# Finding a spin–orbit splitting from one radius

The figure shows the heavy-hole band of a six-band $\mathbf{k\cdot p}$ model with parameters resembling silicon's. Hole energy $\varepsilon$ is measured downward from the valence top. For wave vector $\mathbf k=k\mathbf n$,

$$H=\frac{\hbar^2k^2}{2m_0}A(\mathbf n)+\Delta P,$$

where $A$ is a matrix set by the direction and the band parameters, $P$ projects onto the split-off $j=1/2$ pair, and $\Delta$ is the spin–orbit splitting.

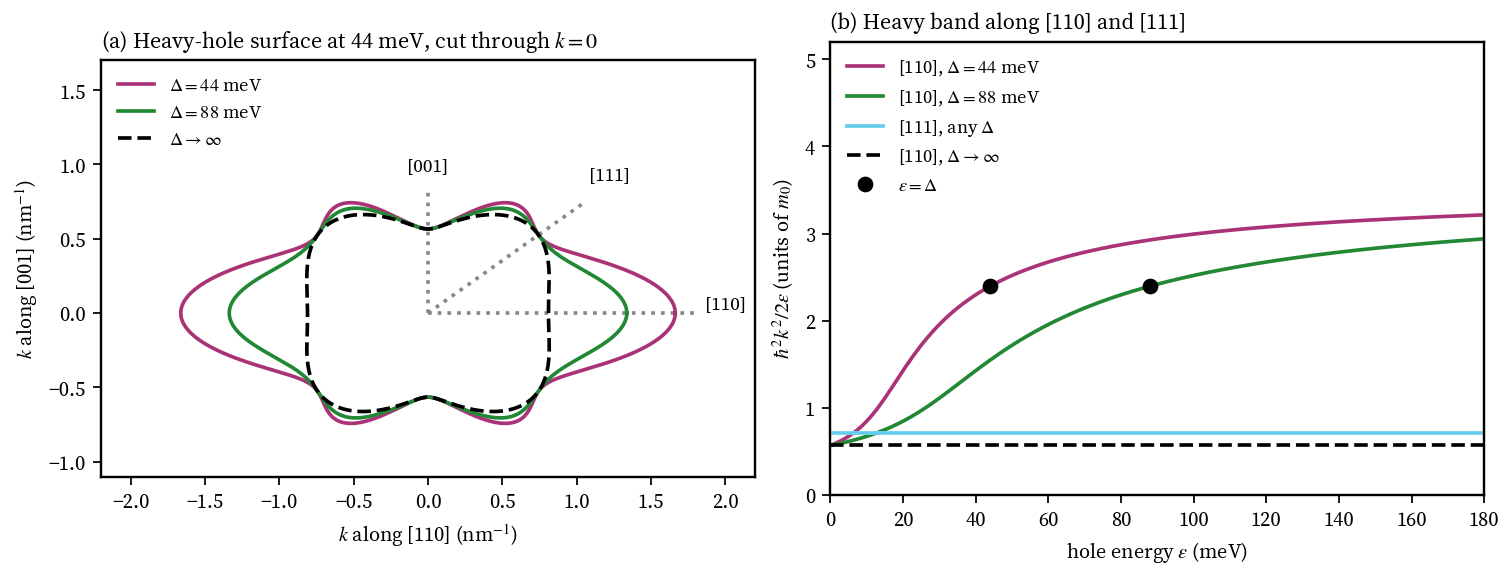

## Exercise

Material X is hypothetical: it has the same $A$ but an unknown splitting $\Delta_X$. Its heavy-hole surface at $\varepsilon=120$ meV reaches $k=2.5$ nm⁻¹ along [110]. Use $\hbar^2/2m_0=38.1$ meV nm².

1. In panel (b), which operation on the energy axis carries the magenta curve onto the green one? Derive it from $H$.
2. Determine $\Delta_X$.
3. At what hole energy does X have a heavy-hole surface of exactly the same shape as the green contour in panel (a)? How far does that surface reach along [110]?
4. Could a radius along [001] or [111] have replaced the one given? What would such a radius tell you?

## Solution

**1. The law.** The black dots lie at equal height, and the second is at twice the energy of the first. The same holds at every other height: stretching the magenta curve horizontally by two gives the green one.

To see why, multiply $\varepsilon$, $\Delta$ and $k^2$ by a common factor $c$. Every term of the eigenvalue equation grows by $c$, so a solution remains a solution. Therefore

$$\frac{\hbar^2k^2}{2\varepsilon}=m_0\,F\!\left(\mathbf n,\frac{\varepsilon}{\Delta}\right),$$

with one function $F$ for all splittings. Either solid [110] curve contains the whole of $F$ for that direction, over the range drawn.

**2. The splitting.** The given radius corresponds to

$$F=\frac{38.1\times2.5^2}{120}=1.98 .$$

The green curve reaches this height near 61 meV, so $\varepsilon/\Delta=61/88$ there. X must have the same ratio at 120 meV:

$$\Delta_X=120\times\frac{88}{61}\approx173\ \text{meV}.$$

A reading error of 1 meV on the green curve changes the result by about 3 meV. The magenta curve provides a second reading, at half the energy.

**3. The shape.** The law holds for every direction, so it transfers complete surfaces. The green contour belongs to $\varepsilon/\Delta=44/88=1/2$. X has this shape at

$$\varepsilon=\frac{173}{2}\approx87\ \text{meV}.$$

All energies have grown by $173/88$, and all wave vectors by the square root of that:

$$\sqrt{173/88}\approx1.40 .$$

Take the green contour's rightmost point in panel (a) and multiply its distance from the origin by 1.40. The surface of X reaches about 1.9 nm⁻¹ along [110].

The magenta contour can be transferred in the same way, but to $\varepsilon=\Delta_X$. Contours at other values of $\varepsilon/\Delta$ have different shapes: a change of energy at fixed $\Delta$ does more than resize the surface.

**4. The blind directions.** Follow the dotted [001] and [111] lines outward in panel (a). On each, all three contours meet at a single point, so a radius there carries no information about $\Delta$.

Along these axes the heavy state has angular momentum $\pm3/2$ about $\mathbf n$. The split-off pair has only $\pm1/2$, and in this model $A$ does not mix the two. The heavy state thus remains purely $j=3/2$, $P$ gives zero on it, and $F$ is constant. Along [110] the mixing is allowed, and repulsion by the split-off pair pushes the heavy band toward the valence top, which enlarges $k$ at fixed $\varepsilon$.

A blind direction can still test the premise that X shares the same $A$. The light blue line in panel (b) lies at about 0.72, so at 120 meV the [111] radius must be

$$k=\sqrt{\frac{0.72\times120}{38.1}}\approx1.5\ \text{nm}^{-1},$$

whatever the splitting. A different value would mean that the band parameters differ, and the $\Delta_X$ from part 2 would lose its basis. Agreement would support the premise without proving it, since one radius fixes only one combination of the parameters in $A$.